# The Baird rule for the lowest triplet of the annulenes

**Problem.** A planar annulene has $N$ carbon atoms in a ring, $N$ even and $N\ge 4$, and $N$ π electrons. Use Hückel theory and the matching-polynomial (acyclic) reference.

(a) Find the occupation of the lowest triplet.
(b) Find its π energy for $N=4m$ and for $N=4m+2$.
(c) Find the energy of the acyclic reference with the same occupation.
(d) Find the resonance energy of the triplet, its sign for every $N$, and its leading form for large $N$.
(e) Compare with the ground configuration.
(f) Evaluate the result for triplet planar cyclooctatetraene.

## Premises and conventions

1. Each atom carries one π orbital. These orbitals are orthonormal, with the same Coulomb integral $\alpha$ on every atom and the same resonance integral $\beta<0$ on every ring bond. All other matrix elements vanish.
2. The Hamiltonian is a sum of identical one-electron operators that do not act on spin. The energy of a determinant is therefore the sum of its orbital energies.
3. An orbital energy is written $\alpha+x\beta$, where $x$ is an eigenvalue of the adjacency matrix $A$ of the ring. A total π energy is written $N\alpha+X\beta$. Since $\beta<0$, a larger $X$ means a lower energy.
4. The reference replaces the eigenvalues $x$ by the roots $y$ of the matching polynomial defined in part (c), with the same occupation numbers. Its energy is $N\alpha+Y\beta$.
5. The resonance energy in units of $\beta$ is $\rho=X-Y$. A positive $\rho$ means that the ring lies below its reference (aromatic), a negative $\rho$ that it lies above (antiaromatic).

The abbreviation $\theta=\pi/(2N)$ is used throughout, so that $N\theta=\pi/2$. Subscripts T and G denote the triplet and the ground configuration.

## (a) Occupation of the lowest triplet

Number the eigenvalues in descending order, $x_1\ge x_2\ge\dots\ge x_N$. Every triplet has a component with $M_S=1$, which contains $N/2+1$ electrons of spin up and $N/2-1$ of spin down. By the Pauli principle, electrons of equal spin occupy different orbitals. The lowest energy with these numbers is obtained when each spin set fills the lowest available orbitals:

$$X_T=\sum_{j=1}^{N/2+1}x_j+\sum_{j=1}^{N/2-1}x_j .$$

In this determinant every spin-down electron shares its orbital with a spin-up electron. The spin-raising operator would turn a spin-down electron into a second spin-up electron in the same orbital, so it gives zero. A state with $M_S=1$ that is annihilated by the raising operator has $S=1$. The minimum therefore belongs to a triplet.

With the ground-configuration sum $X_G=2\sum_{j=1}^{N/2}x_j$, this becomes

$$X_T=X_G-\left(x_{N/2}-x_{N/2+1}\right). \qquad (1)$$

The triplet costs one frontier gap. The same occupation applied to the reference gives

$$Y_T=Y_G-\left(y_{N/2}-y_{N/2+1}\right). \qquad (2)$$

## (b) π energy of the ring

The vector with components $c_n=e^{2\pi i kn/N}$ satisfies

$$c_{n+1}+c_{n-1}=2\cos\!\left(\frac{2\pi k}{N}\right)c_n .$$

The $N$ vectors with different $k$ modulo $N$ are orthogonal, so they give the complete spectrum. Because $2\pi/N=4\theta$, the eigenvalues are $2\cos(4k\theta)$. The level $k=0$ is highest in $x$, and the pairs $\pm1,\pm2,\dots$ follow in descending order.

The sum needed follows from

$$2\sin 2\theta\,\cos 4k\theta=\sin\big((4k+2)\theta\big)-\sin\big((4k-2)\theta\big).$$

Summed from $k=-q$ to $q$, the right side telescopes to $2\sin((4q+2)\theta)$. Hence

$$\sum_{k=-q}^{q}\cos 4k\theta=\frac{\sin\big((4q+2)\theta\big)}{\sin 2\theta}. \qquad (3)$$

**Case $N=4m$.** The levels $k=0,\pm1,\dots,\pm(m-1)$ are $2m-1=N/2-1$ orbitals. The next pair, $k=\pm m$, has $x=2\cos(N\theta)=0$. Therefore $x_{N/2}=x_{N/2+1}=0$, and the frontier gap vanishes. Equation (3) with $q=m-1$ contains

$$\sin\big((4m-2)\theta\big)=\sin\!\left(\frac{\pi}{2}-2\theta\right)=\cos2\theta .$$

Each orbital has two electrons and each eigenvalue carries a factor 2, so

$$X_T=X_G=4\cot2\theta\qquad(N=4m). \qquad (4)$$

**Case $N=4m+2$.** The levels $k=0,\pm1,\dots,\pm m$ are $2m+1=N/2$ orbitals. Equation (3) with $q=m$ contains $\sin((4m+2)\theta)=\sin(N\theta)=1$, so

$$X_G=\frac{4}{\sin2\theta}.$$

The frontier levels are $k=\pm m$ and $k=\pm(m+1)$. Their angles are $4m\theta=\pi/2-2\theta$ and $4(m+1)\theta=\pi/2+2\theta$, which gives $x_{N/2}=2\sin2\theta$ and $x_{N/2+1}=-2\sin2\theta$. By equation (1),

$$X_T=\frac{4}{\sin2\theta}-4\sin2\theta\qquad(N=4m+2). \qquad (5)$$

## (c) Energy of the acyclic reference

**Definition.** Expand $\det(x\mathbf 1-A)$ over permutations. A nonzero term sends each atom to itself, with factor $x$, or to a neighbour, with factor $-1$. The cycles of such a permutation are of three kinds:

- a fixed atom, which contributes $x$;
- an exchange of two bonded atoms, which contributes $(-1)(-1)^2=-1$;
- a circuit around the whole ring, in either of two directions, which contributes $(-1)^{N-1}(-1)^N=-1$ for each direction.

Hence

$$\det(x\mathbf 1-A)=M_N(x)-2,\qquad M_N(x)=\sum_{r=0}^{N/2}(-1)^r\,m_r\,x^{N-2r},$$

where $m_r$ is the number of ways to choose $r$ bonds without a common atom. The matching polynomial $M_N$ is what remains when the two ring circuits are deleted. Its roots define the reference.

**Roots.** Let $L_n(x)$ be the same polynomial for an open chain of $n$ atoms. The end atom is either unmatched or matched to its neighbour, so

$$L_n=xL_{n-1}-L_{n-2},\qquad L_0=1,\quad L_1=x .$$

With $x=2\cos\varphi$ the solution is $L_n=\sin((n+1)\varphi)/\sin\varphi$. It has the correct starting values, and it obeys the recursion because $\sin((n+1)\varphi)+\sin((n-1)\varphi)=2\cos\varphi\,\sin n\varphi$.

In the ring, single out one bond. The selections without this bond give $L_N$, and those with it give $-L_{N-2}$. Therefore

$$M_N=L_N-L_{N-2}=\frac{\sin((N+1)\varphi)-\sin((N-1)\varphi)}{\sin\varphi}=2\cos N\varphi .$$

This vanishes at $\varphi=(2j-1)\theta$, $j=1,\dots,N$. The angles lie between 0 and $\pi$, where the cosine decreases strictly, so the values

$$y_j=2\cos\big((2j-1)\theta\big)$$

are $N$ different roots in descending order. A polynomial of degree $N$ has no further roots.

**Sum.** From $2\sin\theta\cos((2j-1)\theta)=\sin(2j\theta)-\sin((2j-2)\theta)$, the sum over $j=1,\dots,N/2$ telescopes:

$$\sum_{j=1}^{N/2}y_j=\frac{\sin N\theta}{\sin\theta}=\frac1{\sin\theta},\qquad Y_G=\frac{2}{\sin\theta}.$$

The frontier roots have the angles $(N-1)\theta=\pi/2-\theta$ and $(N+1)\theta=\pi/2+\theta$, so they are $2\sin\theta$ and $-2\sin\theta$. Equation (2) gives, for both ring classes,

$$Y_T=\frac{2}{\sin\theta}-4\sin\theta=\frac{2}{\sin(\pi/2N)}-4\sin\frac{\pi}{2N}. \qquad (6)$$

## (d) Resonance energy of the triplet

Write $s=\sin\theta$ and $c=\cos\theta$. The identity $(1-c)/s=\tan(\theta/2)$ is used in both cases.

**Case $N=4m$.** Subtract (6) from (4), with $\cot2\theta=(2c^2-1)/(2sc)$ and $s^2=1-c^2$:

$$\rho_T=\frac{2(2c^2-1)-2c+4s^2c}{sc}=\frac{-4c^3+4c^2+2c-2}{sc}=\frac{2(1-c)(2c^2-1)}{sc}.$$

Since $2c^2-1=\cos2\theta$,

$$\boxed{\rho_T(4m)=\frac{2\tan(\theta/2)\,\cos2\theta}{\cos\theta}>0} \qquad (7)$$

The sign follows from $0<2\theta=\pi/N\le\pi/4$, which makes every factor positive.

**Case $N=4m+2$.** Subtract (6) from (5), with $\sin2\theta=2sc$:

$$\rho_T=\frac{2-8s^2c^2-2c+4s^2c}{sc}=\frac{2(1-c)-4s^2c(2c-1)}{sc}.$$

Insert $s^2=(1-c)(1+c)$ and take out $2(1-c)$:

$$\boxed{\rho_T(4m+2)=-\frac{2\tan(\theta/2)}{c}\Big[2c(1+c)(2c-1)-1\Big]<0} \qquad (8)$$

To prove the sign, note that $N\ge6$ gives $\theta\le\pi/12<\pi/6$, hence $c>\sqrt3/2>3/4$. Then $2c(1+c)(2c-1)>\frac32\cdot\frac74\cdot\frac12=\frac{21}{16}>1$, and the bracket is positive.

Equations (7) and (8) are the Baird rule within the stated premises: the lowest triplet is aromatic for $4m$ electrons and antiaromatic for $4m+2$ electrons.

**Large rings.** As $N\to\infty$, $\theta\to0$, $c\to1$ and $\tan(\theta/2)/\theta\to1/2$. The bracket in (8) tends to 3. Thus $\rho_T/\theta$ tends to $1$ and $-3$ in the two classes. With $\theta=\pi/(2N)$,

$$\rho_T(4m)\simeq+\frac{\pi}{2N},\qquad \rho_T(4m+2)\simeq-\frac{3\pi}{2N}. \qquad (9)$$

Both resonance energies tend to zero. The finite limits are those of the product $N\rho_T$, namely $\pi/2$ and $-3\pi/2$.

The triplet resonance energies of the two ring classes lie on opposite sides of zero and shrink as the ring grows, with the larger magnitudes on the antiaromatic side. The points are the exact values of $\rho_T$ from (7) and (8), in units of $\beta$, and the curves are the leading forms (9). In the smallest rings the points lie visibly closer to zero than the curves, and they approach the curves as $N$ increases.

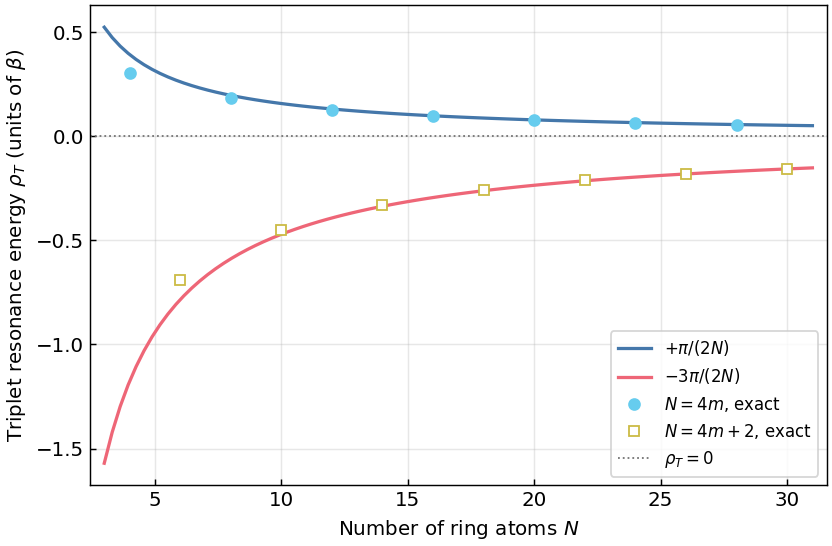

## (e) Comparison with the ground configuration

Let $\rho_G=X_G-Y_G$. For $N=4m$ this describes the configuration with two electrons in the nonbonding pair, whose energy in this model does not depend on how their spins are coupled. The results of (b) and (c) give

$$\rho_G(4m)=4\cot2\theta-\frac2s=\frac{2(2c^2-c-1)}{sc}=-\frac{2\tan(\theta/2)(2c+1)}{c}<0,$$

$$\rho_G(4m+2)=\frac{4}{\sin2\theta}-\frac2s=\frac{2(1-c)}{sc}=\frac{2\tan(\theta/2)}{c}>0 .$$

For large $N$ these behave as $-3\pi/(2N)$ and $+\pi/(2N)$. The two leading forms in (9) are thus interchanged between the ring classes.

The reason follows from subtracting (2) from (1):

$$\rho_T-\rho_G=\left(y_{N/2}-y_{N/2+1}\right)-\left(x_{N/2}-x_{N/2+1}\right).$$

The reference pays the gap $4\sin\theta$ in both classes. A ring with $N=4m$ pays nothing, so its resonance energy rises by $4\sin\theta$. A ring with $N=4m+2$ pays $4\sin2\theta$, so its resonance energy falls by $4\sin2\theta-4\sin\theta$.

The smallest member of each class gives, in units of $\beta$:

| Ring | $N$ | $X_T$ | $Y_T$ | $\rho_T$ | $\rho_G$ |
|---|---|---|---|---|---|
| cyclobutadiene | 4 | 4.000 | 3.696 | 0.304 | -1.226 |
| benzene | 6 | 6.000 | 6.692 | -0.692 | 0.273 |

## (f) Triplet planar cyclooctatetraene

The model is a planar ring of $N=8$ atoms with equal bonds, so $m=2$ and $\theta=\pi/16$. The resonance integral is assumed to be $\beta=$ −2.5 eV.

**Ring.** The eigenvalues are $2$, $\sqrt2$ (twice), $0$ (twice), $-\sqrt2$ (twice) and $-2$. Six electrons fill the three bonding orbitals, and the two nonbonding orbitals hold one electron each, with parallel spins:

$$X_T=2\left(2+2\sqrt2\right)=4+4\sqrt2 .$$

This equals 9.6569, in agreement with $4\cot(\pi/8)$ from (4).

**Reference.** The four positive roots $2\cos((2j-1)\pi/16)$ are 1.9616, 1.6629, 1.1111 and 0.3902. The first three are doubly occupied. The fourth root and its negative counterpart hold one electron each, and their contributions cancel. Twice the sum of the first three roots gives $Y_T=$ 9.4713, in agreement with (6).

**Resonance energy.** The difference is $\rho_T=$ 0.1856, which is also the value of (7). The triplet ring therefore lies below its acyclic reference, with

$$E_{\text{ring}}-E_{\text{ref}}=\rho_T\,\beta .$$

For the assumed $\beta$ this is −0.464 eV. The ground configuration has the same ring energy but $\rho_G=$ -0.5948. In this model, triplet planar cyclooctatetraene is aromatic, while its ground configuration is antiaromatic.